# Appendix: Ion charge and damping parameter from Wolf and damped-shifted-force output

## A.1 Data and unknowns

A rigid-ion model of zinc-blende ZnS places a charge $+Ze$ on each Zn site and $-Ze$ on each S site. The cubic lattice parameter has the assumed value $a=$ 5.4 Å. The electrostatic energy of the static crystal is evaluated by Wolf summation, and the electrostatic pair forces by the damped shifted force. Both use the same damping parameter $\alpha$ and the same cutoff radius $R_c=$ 10 Å. The record states that $\alpha$ lies between 0.2 and 0.4 Å$^{-1}$, but gives neither $\alpha$ nor $Z$.

The following output was made for this exercise and rounded as printed data are.

| Quantity | Value | Rounding half-width |
|---|---|---|
| Wolf energy per formula unit, $E$ | −14.53 eV | 0.005 eV |
| Zn–S pair attraction at $r_A=$ 4 Å, $F_A$ | 0.7406 eV/Å | 0.00005 eV/Å |
| Zn–S pair attraction at $r_B=$ 8 Å, $F_B$ | 0.0137 eV/Å | 0.00005 eV/Å |

A formula unit is one Zn and one S ion. The attraction is the magnitude of the pair's electrostatic contribution to the force on either ion, without short-range repulsion.

**Problem.** Infer $Z$ and $\alpha$ from $E$ and $F_A$, carry the rounding errors through, and use $F_B$ to test the force law.

Charges $q_i=\pm Z$ are counted in units of $e$, and $C=e^2/(4\pi\varepsilon_0)$.

## A.2 The Wolf energy

The starting point is the identity $1/r=\mathrm{erfc}(\alpha r)/r+\mathrm{erf}(\alpha r)/r$. The second part is smooth, with the limit $2\alpha/\sqrt\pi$ at $r=0$. Adding and subtracting its $i=j$ terms turns the Coulomb energy into

$$
\frac{E_{\rm Coul}}{C}=\frac12\sum_{i\ne j}q_iq_j\frac{\mathrm{erfc}(\alpha r_{ij})}{r_{ij}}+\frac12\sum_{i,j}q_iq_j\frac{\mathrm{erf}(\alpha r_{ij})}{r_{ij}}-\frac{\alpha}{\sqrt\pi}\sum_i q_i^2 .
$$

The lattice sums are taken in Ewald's sense, with the zero-wavevector term omitted. Wolf summation drops the middle term, which Section A.7 evaluates, and cuts the first sum at $R_c$.

The cutoff sphere around ion $i$ holds the net charge $\Delta Q_i=\sum_{r_{ij}<R_c}q_j$, where $j=i$ is included. A charge $-\Delta Q_i$ on the surface of the sphere neutralises it. All of this charge is at distance $R_c$ from ion $i$. With the same factor $1/2$ as in the pair sum, it adds $-\tfrac12 q_i\Delta Q_i\,\mathrm{erfc}(\alpha R_c)/R_c$. Separating the $j=i$ part of $\Delta Q_i$ gives

$$
\frac{E_{\rm tot}}{C}=\frac12\sum_{i}\sum_{\substack{j\ne i\\ r_{ij}<R_c}}q_iq_j\left[\frac{\mathrm{erfc}(\alpha r_{ij})}{r_{ij}}-\frac{\mathrm{erfc}(\alpha R_c)}{R_c}\right]-\left[\frac{\mathrm{erfc}(\alpha R_c)}{2R_c}+\frac{\alpha}{\sqrt\pi}\right]\sum_i q_i^2 .
$$

## A.3 The damped shifted force

The negative derivative of $\mathrm{erfc}(\alpha r)/r$ is

$$
\varphi(r)=\frac{\mathrm{erfc}(\alpha r)}{r^2}+\frac{2\alpha}{\sqrt\pi}\frac{e^{-\alpha^2r^2}}{r}.
$$

The bracket in the Wolf pair sum vanishes at $R_c$, but its force there is $\varphi(R_c)>0$. A pair crossing the cutoff therefore sees a jump in force. Adding a linear term to the bracket gives the pair function

$$
v(r)=\frac{\mathrm{erfc}(\alpha r)}{r}-\frac{\mathrm{erfc}(\alpha R_c)}{R_c}+\varphi(R_c)\,(r-R_c),\qquad r<R_c,
$$

with $v=0$ for $r\ge R_c$. Its force $-v'(r)=\varphi(r)-\varphi(R_c)$ goes to zero at $R_c$, so the force is continuous. The position-independent self term of the energy does not enter the force.

## A.4 Reduced equations for the crystal

Let $x=\alpha R_c$ and $s=r/R_c$. From a Zn site, lattice positions in units of $a/4$ are integer triples $(h,k,l)$. Like ions sit at even triples whose sum is divisible by 4. Unlike ions sit at odd triples whose sum leaves the remainder 3 on division by 4. A shell with $n=h^2+k^2+l^2$ has radius $a\sqrt n/4$ and holds $N_n$ ions. From an S site the arrangement is inverted, and the shell numbers are the same. The shells inside $R_c$ are as follows.

| Unlike, $n$ | $N_n$ | Like, $n$ | $N_n$ |
|---|---|---|---|
| 3 | 4 | 8 | 12 |
| 11 | 12 | 16 | 6 |
| 19 | 12 | 24 | 24 |
| 27 | 16 | 32 | 12 |
| 35 | 24 | 40 | 24 |
| 43 | 12 | 48 | 8 |
| 51 | 24 | – | – |

Counting the central ion, the sphere around a Zn ion has the net charge -17 in units of $Ze$. This is the charge that the surface term neutralises.

Let $\sigma_n=+1$ for like and $-1$ for unlike shells, and $s_n=a\sqrt n/(4R_c)$. The two ions of a formula unit contribute equally, which cancels the factor $1/2$ of the pair sum. The Wolf energy per formula unit is then

$$
E=-\frac{CZ^2}{R_c}L(x),
$$

$$
L(x)=\mathrm{erfc}\,x+\frac{2x}{\sqrt\pi}-\sum_n\sigma_nN_n\left[\frac{\mathrm{erfc}(xs_n)}{s_n}-\mathrm{erfc}\,x\right].
$$

The attraction of a Zn–S pair is

$$
F(r)=\frac{CZ^2}{R_c^2}f(x,s),\qquad f(x,s)=p(x,s)-p(x,1),
$$

$$
p(x,s)=\frac{\mathrm{erfc}(xs)}{s^2}+\frac{2x}{\sqrt\pi}\frac{e^{-x^2s^2}}{s}.
$$

## A.5 Inference

Both data are proportional to $Z^2$, so their ratio contains $x$ as the single unknown:

$$
\frac{f(x,s_A)}{L(x)}=y,\qquad y=\frac{F_AR_c}{|E|},\qquad s_A=\frac{r_A}{R_c}.
$$

The data give $y=$ 0.50970. A numerical search over the recorded range of $\alpha$ finds −0.374 as the largest value of $d\ln(f/L)/dx$. The left side therefore decreases throughout the range, and the root is unique there. It is $\hat x=$ 2.5000, so

$$
\hat\alpha=\hat x/R_c,\qquad \hat Z=\sqrt{\frac{|E|R_c}{C\,L(\hat x)}} .
$$

The inferred parameters are $\hat\alpha=$ 0.2500 Å$^{-1}$ and $\hat Z=$ 1.200.

## A.6 How errors in the data carry through

### Sensitivities

Differentiation with respect to $x$ gives

$$
\frac{\partial f}{\partial x}=-\frac{4x^2}{\sqrt\pi}\left[s\,e^{-x^2s^2}-e^{-x^2}\right],
$$

$$
\frac{dL}{dx}=\frac{2}{\sqrt\pi}\left[1-e^{-x^2}+\sum_n\sigma_nN_n\left(e^{-x^2s_n^2}-e^{-x^2}\right)\right].
$$

The second bracket is a Gaussian-weighted sum over charges of both signs, in which the central ion supplies the first two terms. The logarithmic slopes at the solution are

$$
\kappa=\left.\frac{x}{f}\frac{\partial f}{\partial x}\right|_{s_A},\qquad \lambda=\frac{x}{L}\frac{dL}{dx}.
$$

Their values are $\kappa=$ −1.43 and $\lambda=$ −0.0034. A given small fractional change of $\alpha$ thus changes the force 430 times as strongly as the energy. The energy fixes mainly the charge, and the force then fixes the damping.

The charge $Z$ that each datum would require by itself is plotted against the assumed value of $\alpha$, with $R_c=$ 10 Å and $a=$ 5.4 Å held fixed. The curve from $E$ is nearly level, whereas the curves from the two forces rise with $\alpha$, more steeply for $F_B$ than for $F_A$. The curves from $E$ and $F_A$ cross at $\hat\alpha=$ 0.2500 Å$^{-1}$, and the curve from $F_B$, which was not used in the inference, passes close to the same point.

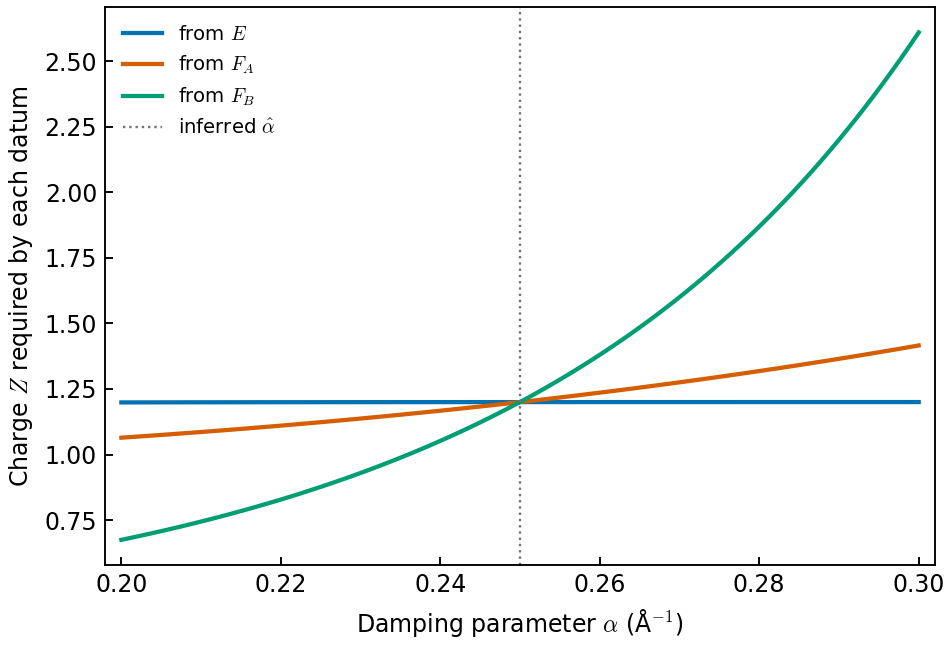

### Linear propagation

To first order, with $R_c$ and $a$ held fixed,

$$
\delta\ln|E|=2\,\delta\ln Z+\lambda\,\delta\ln\alpha,\qquad
\delta\ln F_A=2\,\delta\ln Z+\kappa\,\delta\ln\alpha .
$$

Solving this pair of equations gives

$$
\delta\ln\alpha=\frac{\delta\ln F_A-\delta\ln|E|}{\kappa-\lambda},\qquad
\delta\ln Z=\frac{\kappa\,\delta\ln|E|-\lambda\,\delta\ln F_A}{2(\kappa-\lambda)} .
$$

### Rounding bounds

Let $\epsilon_E$ and $\epsilon_F$ be the rounding half-widths of $E$ and $F_A$ divided by $|E|$ and $F_A$. They are 3.44 × 10⁻⁴ and 6.75 × 10⁻⁵. The largest first-order errors occur when the two contributions add:

$$
|\delta\ln\alpha|\le\frac{\epsilon_E+\epsilon_F}{|\kappa-\lambda|},\qquad
|\delta\ln Z|\le\frac{|\kappa|\epsilon_E+|\lambda|\epsilon_F}{2|\kappa-\lambda|}.
$$

The half-widths of the parameters are therefore 7.2 × 10⁻⁵ Å$^{-1}$ for $\alpha$ and 2.1 × 10⁻⁴ for $Z$. Rounding of the energy supplies 84 percent of the bound on $\alpha$, although the force is the quantity that responds to $\alpha$. A further digit in the energy would thus narrow $\alpha$ more than a further digit in the force.

The monotonic ratio also gives the interval for $\alpha$ without linearisation. The largest $\alpha$ belongs to the smallest $y$, which combines the lower limit of $F_A$ with the upper limit of $|E|$. The smallest $\alpha$ belongs to the opposite corner. Solving at these corners gives the interval from 0.24993 to 0.25007 Å$^{-1}$.

### Standard deviations and correlation

Suppose instead that the rounding errors are independent and uniformly distributed over their intervals. The relative standard deviations of the data are then $\tau_E=\epsilon_E/\sqrt3$ and $\tau_F=\epsilon_F/\sqrt3$. The linear relations give

$$
\mathrm{var}(\ln\alpha)=\frac{\tau_E^2+\tau_F^2}{(\kappa-\lambda)^2},\qquad
\mathrm{var}(\ln Z)=\frac{\kappa^2\tau_E^2+\lambda^2\tau_F^2}{4(\kappa-\lambda)^2},
$$

$$
\mathrm{cov}(\ln\alpha,\ln Z)=-\frac{\kappa\tau_E^2+\lambda\tau_F^2}{2(\kappa-\lambda)^2}.
$$

The standard deviations are 3.5 × 10⁻⁵ Å$^{-1}$ for $\alpha$ and 1.2 × 10⁻⁴ for $Z$, with the correlation coefficient 0.981. The correlation is positive because a larger $|E|$ raises the inferred charge, and the unchanged force then requires stronger damping.

## A.7 Tests of the inferred model

### The force that was held back

The model predicts the second force from the first:

$$
F_B^{\rm pred}=F_A\,\frac{f(\hat x,s_B)}{f(\hat x,s_A)},\qquad s_B=\frac{r_B}{R_c}.
$$

Let $\kappa_B$ be the logarithmic slope of $f$ at $s_B$. Inserting the result for $\delta\ln\alpha$ gives

$$
\delta\ln F_B^{\rm pred}=(1+\rho)\,\delta\ln F_A-\rho\,\delta\ln|E|,\qquad
\rho=\frac{\kappa_B-\kappa}{\kappa-\lambda}.
$$

The half-width of $\ln F_B^{\rm pred}$ is $|1+\rho|\epsilon_F+|\rho|\epsilon_E$. The prediction is 0.01369 eV/Å with a half-width of 2.2 × 10⁻⁵ eV/Å. It lies inside the rounding interval of the recorded value, 0.0137 eV/Å.

The same datum tests whether the force was shifted. Without the linear term, $p$ replaces $f$ in the inference and in the prediction. The refitted damping is 0.2503 Å$^{-1}$, and the predicted second force is 0.01479 eV/Å. Its half-width, from the same formula with the slopes of $p$, is 2.5 × 10⁻⁵ eV/Å. This interval lies wholly above the rounding interval of the datum. Within the model, the data reject the unshifted force and agree with the shifted one.

### The energy part left out by Wolf summation

Ewald's theorem gives the dropped smooth term per cubic cell as $(2\pi C/a^3)\sum_{\mathbf G\ne0}|S_{\mathbf G}|^2e^{-G^2/4\alpha^2}/G^2$, where $S_{\mathbf G}$ is the charge structure factor of the cell. The cell holds four formula units, and $G^2=4\pi^2m/a^2$ with $m=h^2+k^2+l^2$. Per formula unit the term is $CZ^2P/R_c$, with

$$
P(x)=\frac{2R_c}{\pi a}\sum_{hkl\ne0}\frac{g_{hkl}}{m}\exp\left[-\left(\frac{\pi R_c}{ax}\right)^2m\right].
$$

Here $g_{hkl}=2$ for all-odd indices. For all-even indices $g_{hkl}=4$ if $h+k+l$ leaves the remainder 2 on division by 4, and zero otherwise. For mixed indices $g_{hkl}=0$.

At fixed $R_c$, raising $x$ suppresses the truncation error of the real-space sum, while $P$ restores the smooth part. The difference $L-P$ then gives the full lattice sum $L_\infty$. At $x=5$, with terms through $m=12$, it is $L_\infty=$ 7.00542. The Wolf value at the inferred damping is $L(\hat x)=$ 7.00735, while $P(\hat x)=$ 5.6 × 10⁻⁷. The difference between the Wolf and full sums therefore comes from the cutoff and its surface charge, since $P(\hat x)$ is smaller than a hundredth of it.

This difference matters if the recorded energy came from a full Ewald sum but was analysed as a Wolf energy. The data error would then be $\delta\ln|E|=\ln(L_\infty/L)=$ −2.76 × 10⁻⁴, which is smaller in magnitude than $\epsilon_E$. The propagation formulas turn it into a relative bias of −1.9 × 10⁻⁴ in $\alpha$ and −1.4 × 10⁻⁴ in $Z$. Unlike a rounding error, this bias keeps its value when more digits are printed.

## A.8 Result

For the stated lattice parameter, cutoff and force law, the data give

- $\alpha=$ 0.2500 Å$^{-1}$, with a rounding half-width of 7.2 × 10⁻⁵ Å$^{-1}$;
- $Z=$ 1.200, with a rounding half-width of 2.1 × 10⁻⁴.

These are parameters of the rigid-ion model with the assumed lattice parameter.